**Student:** The aluminium film gave two readings at 10 µm. The p-polarised reflectance Rp is lowest at θ = 89.38° ± 0.01° from the normal, and the reflectance at normal incidence is R₀ = 0.9885 ± 0.0003. Why not set tan θ = n and stop?

**Lecturer:** These readings are made for the exercise and rounded as data are, so what we infer describes a model film. Take the errors as independent standard deviations. The film is smooth, isotropic, nonmagnetic and treated as a half-space, with light arriving from vacuum. With time factor exp(−iωt), its index is N = n + ik, with n, k > 0.

Your rule belongs to k = 0. It would give n = 92.4 and R₀ = [(n − 1)/(n + 1)]² = 0.9576, which contradicts the second reading.

**Student:** Then what does the angle measure?

**Lecturer:** Find the minimum. Put u = sin²θ, ε = N² and s = √(ε − u) with Re s > 0. Then

r = (X − 1)/(X + 1), X = ε√(1 − u)/s, Rp = |r|².

Differentiation gives d ln r/du = 2X′/(X² − 1), where

X′ = −X(ε − 1)/[2(1 − u)(ε − u)],
X² − 1 = (ε − 1)[ε − (ε + 1)u]/(ε − u).

Hence

d ln r/du = −X/{(1 − u)[ε − (ε + 1)u]}.

Rp is stationary where the real part of this vanishes. An imaginary number has a real square, and so has its reciprocal. Dropping real factors leaves

Im{(ε − u)(1 − u − u/ε)²} = 0.

Write p = n² + k² = |ε| and q = n² − k² = Re ε. Then Im ε = 2nk, Im(1/ε) = −2nk/p² and Im(1/ε²) = −4nkq/p⁴. Expanding and multiplying by p⁴/(2nk) gives

2(p² + q)u³ + p²(p² − 3)u² − 2p⁴u + p⁴ = 0.

**Student:** You squared. How do you know that a root is the minimum?

**Lecturer:** Take p > 2 as a premise. Since |q| ≤ p, the leading coefficient is positive. The cubic equals p⁴ > 0 at u = 0 and 2q − p² < 0 at u = 1. Its signs from u = −∞ to u = +∞ are therefore −, +, −, +, which puts one root between 0 and 1.

At u = 0, d ln Rp/du = −2 Re(1/N) = −2n/p < 0, so Rp first falls from R₀ < 1. At grazing incidence it reaches 1. It must have a minimum in between, and that root is the one place for it.

**Student:** I still have one angle and two unknowns, p and q.

**Lecturer:** Let t = tan θ, so u = t²/(1 + t²). Dividing the cubic by p²u² gives

p²/t⁴ = 1 + 2/(1 + t²) − 2uq/p².

Because |q| ≤ p, the right side tends to 1 for large p and t, so |N| = √p tends to tan θ. For k → 0, where q = p, the equation is met by p = t², which is your tan θ = n.

The second reading supplies n:

R₀ = (p + 1 − 2n)/(p + 1 + 2n), so n = g(p + 1)/2, g = (1 − R₀)/(1 + R₀).

Insert q = 2n² − p and solve for p. The left side grows with p. The right side falls with p for p > 2, because g = 0.00578 makes g²(1 + 1/p) < 1. There is one crossing:

p = 8541, |N| = 92.4
n = 24.7, k = √(p − n²) = 89.1

**Student:** R₀ is known to 0.030 %. Surely n is that good?

**Lecturer:** Follow the errors. Here |N| differs from tan θ by a fraction 1.1 × 10⁻⁴, so use p = tan²θ for the derivatives. With δθ in radians,

δ|N|/|N| = a, a = 2δθ/sin 2θ
δg/g = −b, b = 2δR₀/(1 − R₀²)

Since δp = 2pa, the formula for n gives

δn/n = 2pa/(p + 1) − b.

From k² = p − n²,

k δk = pa − n δn = [p − 2n²p/(p + 1)]a + n²b.

The stated errors give |a| = 1.6 % and |b| = 2.6 %. The reflectance enters through 1 − R₀, which is small, and that magnifies its fractional error.

**Student:** So I add the two parts in quadrature?

**Lecturer:** Yes, for each parameter, because the readings are independent:

σₙ = n√{[2pa/(p + 1)]² + b²} = 1.0
σₖ = √{[p − 2n²p/(p + 1)]²a² + n⁴b²}/k = 1.3

The answer is n = 24.7 ± 1.0 and k = 89.1 ± 1.3.

**Student:** May I treat those two errors as independent?

**Lecturer:** No. Both contain a and b. An angle read too high raises n and k together, since p + 1 > 2n² here. A reflectance read too high lowers n and raises k.

The plot below shows the pairs n, k that each reading allows by itself, taking |N| = tan θ for the angle, at θ = 89.38° and R₀ = 0.9885 and with each reading shifted by its error, 0.01° or 0.0003. The film lies where the falling angle curve crosses the rising reflectance curve. A larger θ moves the crossing up along the reflectance curve, while a larger R₀ moves it up and to the left along the angle curve.

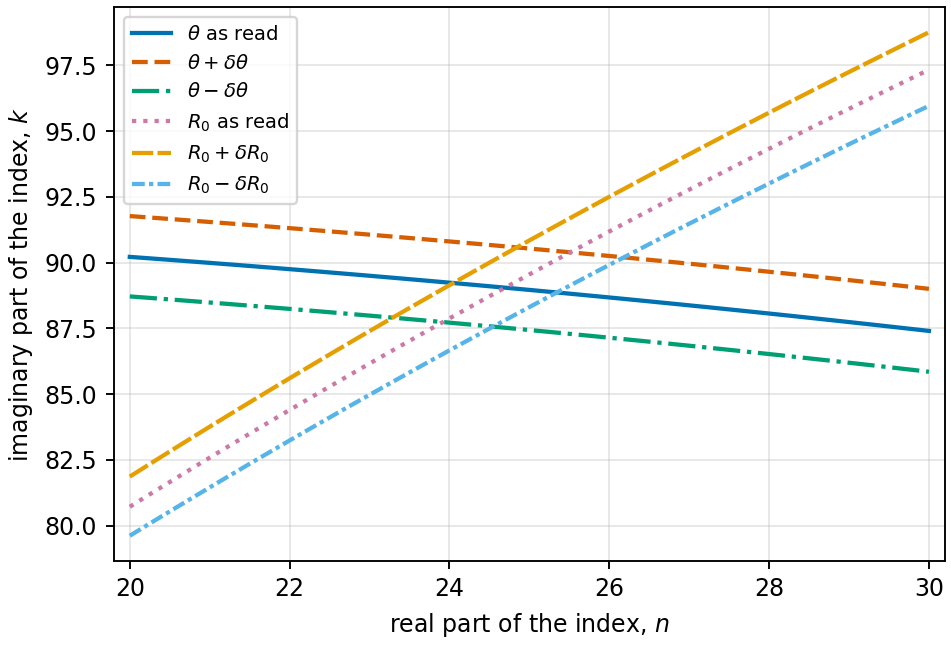

**Student:** And what does k say about the film?

**Lecturer:** Inside it, at normal incidence, the intensity falls as exp(−4πkz/λ). Its decay length is λ/(4πk) = 8.94 nm, with the fractional error of k, 1.5 %.